# Polarisation shift of the ionisation energy: amorphous ice against water vapour

**Student:** Water vapour freezes as an amorphous film on the metal of a cooled wafer. It is the same molecule before and after. Why should its ionisation energy drop?

**Lecturer:** Because the neighbours polarise around the charge left behind. I will use a model with these premises:

- The charge $\pm e$ is spherically symmetric and sits in a spherical cavity of radius $a$ with relative permittivity 1. Outside is a linear, isotropic continuum of relative permittivity $\varepsilon>1$.
- The nuclei stay fixed during ionisation, so $\varepsilon$ is the electronic permittivity.
- The potential of the permanent dipoles averages to zero at the molecule, and no surface dipole layer shifts the vacuum level.
- The charge stays on one molecule, whose internal energies are those of the gas.

The ionisation energy $IE$ is the energy needed to bring an electron to rest in vacuum, far away. The electron affinity $EA$ is the energy released when such an electron attaches. A stabilisation $P$ counts as positive. Then

$$IE_{\rm solid}=IE_{\rm gas}-P_+,\qquad EA_{\rm solid}=EA_{\rm gas}+P_- .$$

For an electron and a hole far apart, the transport gap is the difference:

$$E_{\rm gap}=IE_{\rm gas}-EA_{\rm gas}-P_+-P_- .$$

## What dimensions settle

**Student:** How much of $P$ can you get without solving anything?

**Lecturer:** All but one function. In a linear medium the energy is quadratic in the charge, so $e$ enters through $e^2/(4\pi\varepsilon_0)$, an energy times a length. The one length in bulk is $a$. Hence

$$P=\frac{e^2}{4\pi\varepsilon_0 a}\,F(\varepsilon),\qquad F(1)=0 .$$

The sign of the charge drops out: equal radii give $P_+=P_-$.

**Student:** And $F$?

**Lecturer:** By Gauss's law and spherical symmetry, $D=e/(4\pi r^2)$ with or without the medium. The field energy density is $D^2/(2\varepsilon_0\varepsilon)$ in the medium and $D^2/(2\varepsilon_0)$ in vacuum. The medium therefore saves

$$P=\int_a^\infty\frac{D^2}{2\varepsilon_0}\left(1-\frac1\varepsilon\right)4\pi r^2\,dr=\frac{e^2}{8\pi\varepsilon_0 a}\left(1-\frac1\varepsilon\right),$$

so $F=\tfrac12(1-1/\varepsilon)$.

**Student:** Numbers, please.

**Lecturer:** For the model ice I take an assumed electronic permittivity of 1.8 and an assumed cation radius of 0.2 nm. That gives $P_+$ = 1.60 eV. An assumed gas-phase ionisation energy of 12 eV then falls to 10.4 eV. With an assumed anion radius of 0.25 nm, $P_-$ = 1.28 eV, and the gap narrows by 2.88 eV. These are results of the model, not measurements on ice.

## Weak and strong screening

**Student:** Why not simply say that $P$ is proportional to $\varepsilon-1$?

**Lecturer:** That is one end. Put $\chi=\varepsilon-1$ and call the ceiling $P_{\max}=e^2/(8\pi\varepsilon_0a)$. Then

$$\frac{P}{P_{\max}}=\frac{\chi}{1+\chi}=\begin{cases}\chi-\chi^2+\dots, & \chi\ll1,\\[2pt] 1-1/\varepsilon, & \varepsilon\gg1.\end{cases}$$

The second line is the full expression: the ceiling 1 and its correction $-1/\varepsilon$. The two leading laws, $\chi$ and 1, meet at $\varepsilon=2$, where $P$ is half its ceiling.

**Student:** Does that crossover tell me anything about errors?

**Lecturer:** Yes. The logarithmic sensitivities are

$$\frac{\partial\ln P}{\partial\ln\varepsilon}=\frac1{\varepsilon-1},\qquad \frac{\partial\ln P}{\partial\ln a}=-1 .$$

Below $\varepsilon=2$ a small relative error in $\varepsilon$ matters more than the same relative error in $a$; above it, less. For the model ice the first sensitivity is 1.25.

**Student:** But suppose the static permittivity is far larger. Shouldn't I use that?

**Lecturer:** Not with fixed nuclei. If they relax around the cation at the same $a$, the static value $\varepsilon_s$ replaces $\varepsilon$. The extra stabilisation is

$$\Delta P=\frac{e^2}{8\pi\varepsilon_0a}\left(\frac1\varepsilon-\frac1{\varepsilon_s}\right).$$

With an assumed $\varepsilon_s$ of 100, the relaxed $P_+$ is 3.56 eV, close to the ceiling of 3.60 eV. The difference $\Delta P$ = 1.96 eV belongs to the relaxed ionisation energy, not to the vertical one.

## From vapour density to solid density

**Student:** You call the vapour "gas" and give it no shift. It has neighbours too.

**Lecturer:** Then let us vary the number density $n$ at fixed $a$, now the distance of closest approach. A molecule of polarisability $\alpha$ in the field $E=e/(4\pi\varepsilon_0r^2)$ gains $\tfrac12\alpha E^2$. For uncorrelated positions the mean gain at low density is

$$P\simeq\int_a^\infty\frac{\alpha n}{2}\left(\frac{e}{4\pi\varepsilon_0r^2}\right)^2 4\pi r^2\,dr=\frac{n\alpha}{\varepsilon_0}P_{\max}.$$

At higher density the induced dipoles act on one another. I take the Clausius–Mossotti relation as a premise, with $x=n\alpha/(3\varepsilon_0)=(\varepsilon-1)/(\varepsilon+2)$. Solving for $\varepsilon$ gives

$$\varepsilon=\frac{1+2x}{1-x},\qquad \frac{P}{P_{\max}}=\frac{3x}{1+2x}=3x-6x^2+\dots$$

The first term is the pair sum just found. The linear law is too large by the factor $1+2x$, which reaches 2 at $x=\tfrac12$, or $\varepsilon=4$. For the model ice the factor is 1.42.

At the other end, $x\to1$, write $x=1-\delta$. Then $P/P_{\max}=1-\delta/3+\dots$, and the shift approaches its ceiling while $\varepsilon$ diverges. The two leading laws, $3x$ and 1, meet at $x=\tfrac13$.

Solving the Clausius–Mossotti relation for $\varepsilon$ made $P/P_{\max}$ a function of $x$ alone, plotted here for varying density at fixed $\alpha$ and $a$, together with the two leading laws. The full result follows $3x$ at low density, then bends below it towards the ceiling. Where the two laws meet, it has reached only 0.6 of the ceiling, and the model ice lies a little below this crossover.

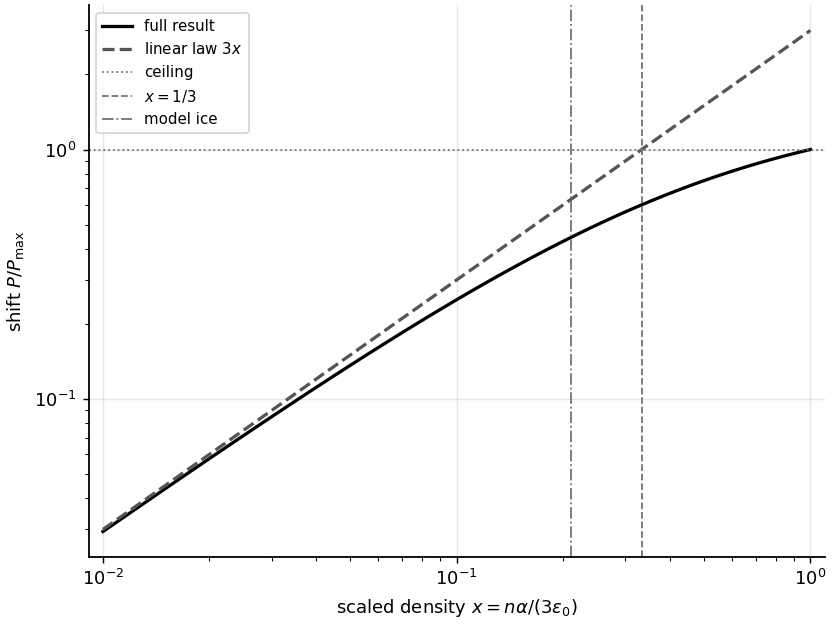

**Student:** And the vapour?

**Lecturer:** Take ideal vapour at 100 Pa and 300 K, and an assumed solid density of 3 × 10²² cm⁻³. With the same $\alpha$ and $a$, the mean vapour shift is 1.83 × 10⁻⁶ eV. That is less than a hundred-thousandth of the shift in the model ice, so the isolated molecule serves as the reference here.

## How much ice is needed?

**Student:** The law $P\propto1/a$ has a small-$a$ end and a large-$a$ end. Where is its crossover?

**Lecturer:** A pure power law has none. $P$ grows without bound as $a\to0$ and vanishes as $a\to\infty$. A crossover needs a second length. Put the molecule at the centre of an ice sphere of outer radius $R$, with vacuum beyond. The same integral now stops at $R$:

$$P(R)=P_{\rm bulk}\left(1-\frac aR\right).$$

For a thin shell, $R=a+t$ with $t\ll a$,

$$\frac{P(R)}{P_{\rm bulk}}=\frac ta-\frac{t^2}{a^2}+\dots$$

For $R\gg a$ the bulk value is approached with the correction $-a/R$. Half the bulk shift is reached at $R=2a$, and nine tenths at $R=10a$, which is 2.00 nm for the model cation.

**Student:** My film is flat. Can I just replace $R$ by the depth $d$?

**Lecturer:** No, the coefficient changes. Let the ice fill a half-space and let a medium of permittivity $\varepsilon_2$ fill the other. For $d\gg a$ the charge acts as a point charge to leading order. Continuity of the potential and of the normal component of $D$ is met by an image charge $ke$ at distance $2d$ from the ion, seen from within the ice, with

$$k=\frac{\varepsilon-\varepsilon_2}{\varepsilon+\varepsilon_2}.$$

Half the charge times the image potential gives the energy, so

$$P(d)=P_{\rm bulk}-\frac{k\,e^2}{16\pi\varepsilon_0\varepsilon d}.$$

For vacuum, $\varepsilon_2=1$ and $k>0$. The relative loss is $a/[2(\varepsilon+1)d]$, smaller than the sphere's $a/R$ at $R=d$ by the factor $2(\varepsilon+1)$.

**Student:** Can I check that without images?

**Lecturer:** Yes, for $\chi\ll1$. The loss is then proportional to the integral of $1/r^4$ over the missing ice. That integral is $4\pi/R$ outside the sphere and

$$\int_d^\infty 2\pi\left(1-\frac dr\right)\frac{dr}{r^2}=\frac{\pi}{d}$$

beyond the plane. The ratio at $R=d$ is 4, which is $2(\varepsilon+1)$ at $\varepsilon=1$.

## The metal underneath

**Student:** Now the metal. In vacuum, a charge at height $z$ and its image are $2z$ apart, so isn't the shift $e^2/(8\pi\varepsilon_0z)$?

**Lecturer:** The image moves as the charge moves, so integrate the force:

$$P_{\rm im}=\int_z^\infty\frac{e^2}{4\pi\varepsilon_0(2s)^2}\,ds=\frac{e^2}{16\pi\varepsilon_0z}.$$

Here $z$ is measured from the image plane of an ideal metal. For a rigid spherical charge the result holds down to contact, $z=a$.

**Student:** Then inside the ice I add $P_{\rm im}$ to $P_{\rm bulk}$?

**Lecturer:** You must screen it first. The metal is the limit $\varepsilon_2\to\infty$, so $k=-1$ and, for $z\gg a$,

$$P(z)=P_{\rm bulk}+\frac{e^2}{16\pi\varepsilon_0\varepsilon z}.$$

At $\varepsilon\to1$ this returns the vacuum result; at $\varepsilon\to\infty$ the metal term vanishes. Take a distance of 2 nm in the model ice, with the other face of the film far away. The metal then adds 0.10 eV to $P_+$, whereas a vacuum surface at that distance removes 0.029 eV.

**Student:** When does the metal beat the ice?

**Lecturer:** That is two questions. First, compare a bare molecule above the metal with one in bulk ice. The shifts are equal at

$$z^*=\frac{\varepsilon a}{2(\varepsilon-1)} .$$

This exceeds the contact distance $a$ when $\varepsilon<2$. For the model, $z^*$ = 0.225 nm. Between contact and $z^*$ the metal gives the larger shift; above $z^*$ the bulk ice does.

Second, compare the two terms inside the ice. They are equal at $z=a/[2(\varepsilon-1)]$. That lies at $z\gg a$, where the formula was derived, if $\varepsilon-1\ll1$. For the model ice it falls at 0.125 nm, inside the contact distance, so the bulk term is the larger throughout $z\gg a$.

**Student:** So let me collect the crossovers.

| Parameter | Small regime | Large regime | Crossover |
|---|---|---|---|
| $\varepsilon$ | $P/P_{\max}=\chi-\chi^2$ | $P/P_{\max}=1-1/\varepsilon$ | $\varepsilon=2$ |
| density, through $x$ | $P/P_{\max}=3x-6x^2$ | $P/P_{\max}=1-(1-x)/3$ | $x=\tfrac13$ |
| ice radius $R$ | $P/P_{\rm bulk}=t/a-t^2/a^2$ | $P/P_{\rm bulk}=1-a/R$ | $R=2a$ |
| height $z\ge a$ in vacuum over metal | $P_{\rm im}>P_{\rm bulk}$ | $P_{\rm im}<P_{\rm bulk}$ | $z^*$, if $\varepsilon<2$ |